# Hydrogen permeation through a valve diaphragm: dropping the downstream vacuum

Hydrogen crosses a metal wall in three steps: molecules dissociate on the inner face, atoms diffuse through the metal, and atoms recombine on the outer face. The formula for the crossover from surface-limited to diffusion-limited permeation assumes a vacuum outside the wall. Here the cavity behind a valve diaphragm is allowed to hold hydrogen. We derive the first correction to the leak, bound the full change, and evaluate both for a model of a stainless-steel diaphragm 0.1 mm thick.

## Model and conventions

The wall is a plane sheet of thickness $L$. Hydrogen at partial pressure $p$ acts on its inner face, and hydrogen at partial pressure $p_2$, with $0\le p_2\le p$, acts on its outer face. The results hold under four premises:

1. The wall is in a steady state at a uniform temperature $T$.
2. Dissolved atoms obey Fick's law with a constant diffusivity $D$.
3. Each face takes up atoms at $k_d$ times the adjacent hydrogen partial pressure, and releases them at $k_r$ times the square of the concentration just beneath it. The constants $k_d$ and $k_r$ are the same on both faces.
4. The gas is ideal, and any other gas present neither reacts with hydrogen nor alters the faces.

Concentrations and fluxes count atoms. The net outward flux $J$ therefore carries $J/2$ molecules per unit area and time.

Let $c_1$ and $c_2$ be the concentrations beneath the inner and outer faces. In the steady state the same flux passes all three steps:

$$J=k_d\,p-k_r c_1^2, \tag{1}$$

$$J=\frac{D\,(c_1-c_2)}{L}, \tag{2}$$

$$J=k_r c_2^2-k_d\,p_2. \tag{3}$$

## Where the vacuum enters

The vacuum assumption removes the last term of (3), the uptake of hydrogen by the outer face. Equations (1) and (2) do not contain $p_2$. By premise 4, "vacuum" means zero hydrogen partial pressure, so a hydrogen-free inert gas at any total pressure meets the assumption.

Setting $J=0$ in (1) gives the concentration in equilibrium with the line, $c_e=\sqrt{k_d p/k_r}$, which is Sieverts' law. We use it to define scaled variables:

$$v=\frac{c_1}{c_e},\qquad u=\frac{c_2}{c_e},\qquad j=\frac{J}{k_d p},\qquad \varepsilon=\frac{p_2}{p},\qquad W=\frac{L\sqrt{k_d k_r p}}{D}.$$

Equations (1) to (3) become $v^2=1-j$, then $v-u=Wj$, then $u^2=j+\varepsilon$.

A subscript 0 marks the vacuum case, $\varepsilon=0$. There $j_0=u_0^2$ and $v_0=u_0+Wu_0^2$, and the first equation gives the crossover formula:

$$J_0=k_d\,p\,u_0^2,\qquad \left(u_0+Wu_0^2\right)^2+u_0^2=1. \tag{4}$$

For small $W$, $u_0^2$ tends to 1/2 and $J_0$ tends to $k_d p/2$: the surfaces limit the flux, and half of the atoms taken up leave through each face. For large $W$, $Wu_0^2$ tends to 1 and $J_0$ tends to $(D/L)\sqrt{k_d p/k_r}$: diffusion limits the flux.

Keeping $\varepsilon$ and eliminating $u$ and $v$ gives instead

$$f(j)\equiv\sqrt{1-j}-\sqrt{j+\varepsilon}-Wj=0. \tag{5}$$

The function $f$ decreases strictly with $j$, with $f(0)\ge0$ and $f(1-\varepsilon)\le0$. Equation (5) thus has a single root, which lies between 0 and $1-\varepsilon$. We measure the effect of the back pressure by the fractional reduction of the leak,

$$r=1-\frac{J}{J_0}=1-\frac{j}{j_0}.$$

## The first correction

Equation (5) can be solved explicitly for the back pressure that produces a given flux. With $v=\sqrt{1-j}$ and $u=v-Wj$,

$$\varepsilon=u^2-j=1-2j-2Wj\sqrt{1-j}+W^2j^2. \tag{6}$$

Since $dv/dj=-1/(2v)$ and $du/dj=-W-1/(2v)$, the first two derivatives are

$$\frac{d\varepsilon}{dj}=-N,\qquad N=1+\frac{u}{v}+2Wu, \tag{7}$$

$$\frac{d^2\varepsilon}{dj^2}=M,\qquad M=2W^2+\frac{2W}{v}+\frac{Wj}{2v^3}. \tag{8}$$

The rules for differentiating an inverse function give $dj/d\varepsilon=-1/N$ and $d^2j/d\varepsilon^2=M/N^3$. Expanding about the vacuum solution,

$$j=j_0-\frac{\varepsilon}{N_0}+\frac{M_0}{2N_0^3}\,\varepsilon^2+O(\varepsilon^3).$$

In physical units the first correction is

$$J\approx J_0-\frac{k_d\,p_2}{N_0},\qquad N_0=1+\frac{c_2}{c_1}+\frac{2k_r c_2L}{D}, \tag{9}$$

with both concentrations taken from the vacuum solution. The outer face takes up an extra flux $k_d p_2$, and the share $1/N_0$ of it comes off the leak. By (3), the remainder is offset by faster recombination, because $c_2$ rises.

Dividing the expansion by $j_0$ gives the fractional reduction:

$$r=\chi\,\varepsilon\left[1-\gamma\,\varepsilon+O(\varepsilon^2)\right],\qquad \chi=\frac{1}{u_0^2N_0},\qquad \gamma=\frac{M_0}{2N_0^2}. \tag{10}$$

Both coefficients follow from the root of (4), so no second equation has to be solved. The product $\chi\varepsilon$ is the first correction, and $\gamma\varepsilon$ is the size of the next term relative to it.

## Bounds for any back pressure

Both $M$ and $N$ are positive, so $j(\varepsilon)$ is decreasing and convex. It runs from $j_0$ at $\varepsilon=0$ to zero at $\varepsilon=1$. A convex curve lies above its tangent and below its chord:

$$j_0-\frac{\varepsilon}{N_0}\le j\le j_0\,(1-\varepsilon).$$

Hence $\varepsilon\le r\le\chi\varepsilon$. The vacuum formula is an upper bound on the steady leak, and the first correction is an upper bound on the reduction.

A further bound contains no property of the wall. Put $s=\sqrt{\varepsilon}$ and evaluate $f$ at the trial flux $j_t=(1-s)j_0$. The squares of its two roots are $1-j_t=s+(1-s)v_0^2$ and $j_t+\varepsilon=s^2+(1-s)u_0^2$. Multiplying out shows that

$$(1-j_t)-\left[s+(1-s)v_0\right]^2=s(1-s)(1-v_0)^2\ge0,$$

$$\left[s+(1-s)u_0\right]^2-(j_t+\varepsilon)=s(1-s)\,u_0(2-u_0)\ge0.$$

The first root in $f(j_t)$ is therefore at least $s+(1-s)v_0$, and the second is at most $s+(1-s)u_0$. It follows that

$$f(j_t)\ge(1-s)\,(v_0-u_0-Wj_0)=0.$$

Because $f$ decreases, its root lies at or above $j_t$, which means $r\le\sqrt{\varepsilon}$. Together the bounds read

$$\varepsilon\le r\le\min\left(\chi\varepsilon,\ \sqrt{\varepsilon}\right). \tag{11}$$

## From a linear to a square-root correction

For $W\to0$, equation (5) requires $1-j=j+\varepsilon$. Then $J=k_d(p-p_2)/2$ and $r=\varepsilon$. A surface-limited wall reaches the lower bound in (11), with $\chi=1$.

For $W\to\infty$ at fixed $\varepsilon$, the scaled flux $j$ tends to zero and $Wj$ tends to $1-\sqrt{\varepsilon}$. The flux becomes

$$J=\frac{D}{L}\sqrt{\frac{k_d}{k_r}}\left(\sqrt{p}-\sqrt{p_2}\right), \tag{12}$$

so a diffusion-limited wall reaches the upper bound $r=\sqrt{\varepsilon}$.

Equation (12) has an infinite slope at $p_2=0$, whereas (10) has a finite one at every finite $W$. For large $W$ we have $u_0^2\approx1/W$, $N_0\approx2\sqrt W$ and $M_0\approx2W^2$, so that

$$\chi\approx\frac{\sqrt W}{2},\qquad \gamma\approx\frac W4.$$

The linear range thus becomes steeper and narrower as $W$ grows, with a width of order $1/W$ in $\varepsilon$.

To join the two forms, set $\varepsilon=y/W$ and $j=x/W$, and let $W$ grow at fixed $y$. Equation (5) becomes $x=\sqrt{1-x/W}-\sqrt{(x+y)/W}$. Its solution is $x=1-\sqrt{(1+y)/W}+O(1/W)$. Dividing by the solution at $y=0$ gives

$$r=\sqrt{\varepsilon+\frac1W}-\sqrt{\frac1W}+O\!\left(\frac1W\right). \tag{13}$$

The leading part of (13) reduces to $\varepsilon\sqrt W/2$ for $\varepsilon W\ll1$ and to $\sqrt\varepsilon$ for $\varepsilon W\gg1$.

The origin of this change is visible in (3), which can be written $c_2^2=(k_d/k_r)(p_2+J/k_d)$. Even under vacuum, the outer face needs a concentration high enough to emit the flux. That concentration is the one in equilibrium with a pressure $J_0/k_d$. The back pressure adds to this offset under the square root, and (12) leaves the offset out.

## Size of the correction for the diaphragm

Take a diaphragm of thickness 0.1 mm in a heated valve at 500 K, with hydrogen at an absolute pressure of 400 kPa in the line. The steel is represented by a model wall with the following assumed parameters. The numbers derived from them belong to this model and describe no particular grade or surface finish.

| Assumed parameter | Value |
|---|---|
| Diffusivity $D$ | 10⁻¹² m²/s |
| Uptake constant $k_d$ | 10¹³ atoms/(m² s Pa) |
| Recombination constant $k_r$ | 10⁻³² m⁴/s |
| Exposed area $A$ | 3 cm² |

These values give $W$ = 20, and (4) gives $u_0$ = 0.198 and $v_0$ = 0.980. The vacuum flux is $J_0$ = 1.56 × 10¹⁷ atoms/(m² s), which is 78.2 % of the diffusion limit. Expressed as a gas throughput at the valve temperature, with $k_B$ the Boltzmann constant, the leak is $k_BTAJ_0/2$ = 1.62 × 10⁻⁷ Pa m³/s.

The coefficients of the correction are $N_0$ = 9.11, $\chi$ = 2.80 and $\gamma$ = 5.06. The offset pressure $J_0/k_d$ is 15.6 kPa.

Let the cavity be at a total pressure of 100 kPa, with an assumed design limit of 1 % hydrogen by volume. At that limit $p_2$ is 1 kPa. The table compares the first correction with the numerical root of (5) at this and three other back pressures.

| $p_2$ (kPa) | First correction $\chi\varepsilon$ (%) | Relative next term $\gamma\varepsilon$ | $r$ from (5) (%) | $\sqrt\varepsilon$ from (12) (%) |
|---|---|---|---|---|
| 0.1 | 0.0701 | 0.00127 | 0.0700 | 1.58 |
| 1 | 0.701 | 0.0127 | 0.693 | 5 |
| 10 | 7.01 | 0.127 | 6.30 | 15.8 |
| 100 | 70.1 | 1.27 | 40.5 | 50 |

**At the design limit the first correction lowers the leak by 0.701 %, and the full equation lowers it by 0.693 %.** The diffusion-limited law (12) overstates that reduction by a factor of 7.2, although diffusion sets most of the flux. The reason is that $p_2$ is still well below the offset pressure.

In the last row the cavity holds pure hydrogen. There $\gamma\varepsilon$ exceeds 1, so the second term of (10) outweighs the first, and the flux has to be taken from (5).

The fractional reduction $r$ from (5) is plotted against the back pressure, together with the three bounds in (11), for the model diaphragm at $p$ = 400 kPa and $W$ = 20. It follows the first correction $\chi\varepsilon$ closely at the design limit and bends below it as $p_2$ nears the offset pressure of 15.6 kPa. Above 51 kPa, $\sqrt\varepsilon$ is the tighter upper bound, and $r$ converges with it and with the lower bound $\varepsilon$ as $p_2$ approaches the line pressure.

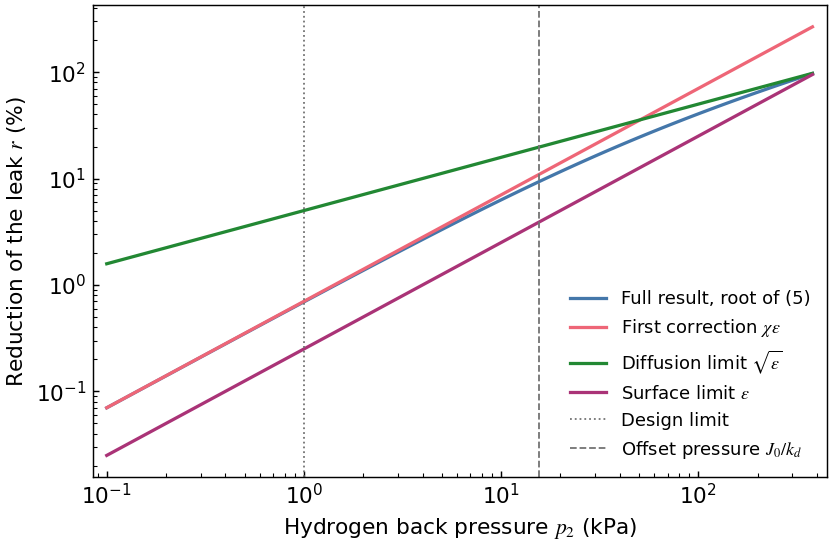

To see how much depends on the assumed surfaces, multiply $k_d$ and $k_r$ by a common assumed factor. This leaves $c_e$ unchanged and multiplies $W$ by that factor. At the design limit the results are:

| Factor | $W$ | $\chi\varepsilon$ (%) | $r$ from (5) (%) |
|---|---|---|---|
| 0.01 | 0.200 | 0.266 | 0.266 |
| 1 | 20 | 0.701 | 0.693 |
| 100 | 2000 | 5.72 | 3.31 |
| 10000 | 2.00 × 10⁵ | 56.0 | 4.79 |

In the last two rows $\sqrt\varepsilon$ is the tighter upper bound, and (13) gives 3.24 % and 4.78 %. By (11), the reduction at these two pressures lies between 0.25 % and 5.0 % for any $D$, $k_d$, $k_r$ and $L$.

## The back pressure in a purged cavity

Suppose the cavity is well mixed, is at the wall temperature and is fed with hydrogen-free inert gas. Gas leaves it at a volume flow $Q$, measured at cavity conditions. In the steady state, molecules leave as fast as they arrive:

$$\frac{AJ}{2}=\frac{Q\,p_2}{k_BT}. \tag{14}$$

Inserting $p_2$ from (14) into (9) gives, to first order in the back pressure,

$$J\approx\frac{J_0}{1+Q_s/Q},\qquad r\approx\frac{Q_s}{Q+Q_s},\qquad Q_s=\frac{k_BTA\,k_d}{2N_0}. \tag{15}$$

For the model diaphragm $Q_s$ is 1.14 × 10⁻⁶ cm³/s. An assumed purge of 0.01 cm³/s holds the hydrogen partial pressure at 16.2 Pa and lowers the leak by 0.0114 %.

Equation (14) also gives the flow that holds the cavity at the design limit. It is 1.620 × 10⁻⁴ cm³/s with the vacuum flux and 1.609 × 10⁻⁴ cm³/s with the root of (5). Since $J\le J_0$, a purge sized from the vacuum formula keeps the steady hydrogen content at or below the limit.

For a sealed cavity, whose total pressure is free to rise, $Q=0$. Equation (14) then requires $J=0$, and (5) gives $\varepsilon=1$. Back pressure therefore brings the permeation to a stop when the hydrogen pressure in the cavity equals that in the line, 400 times the partial pressure at the design limit.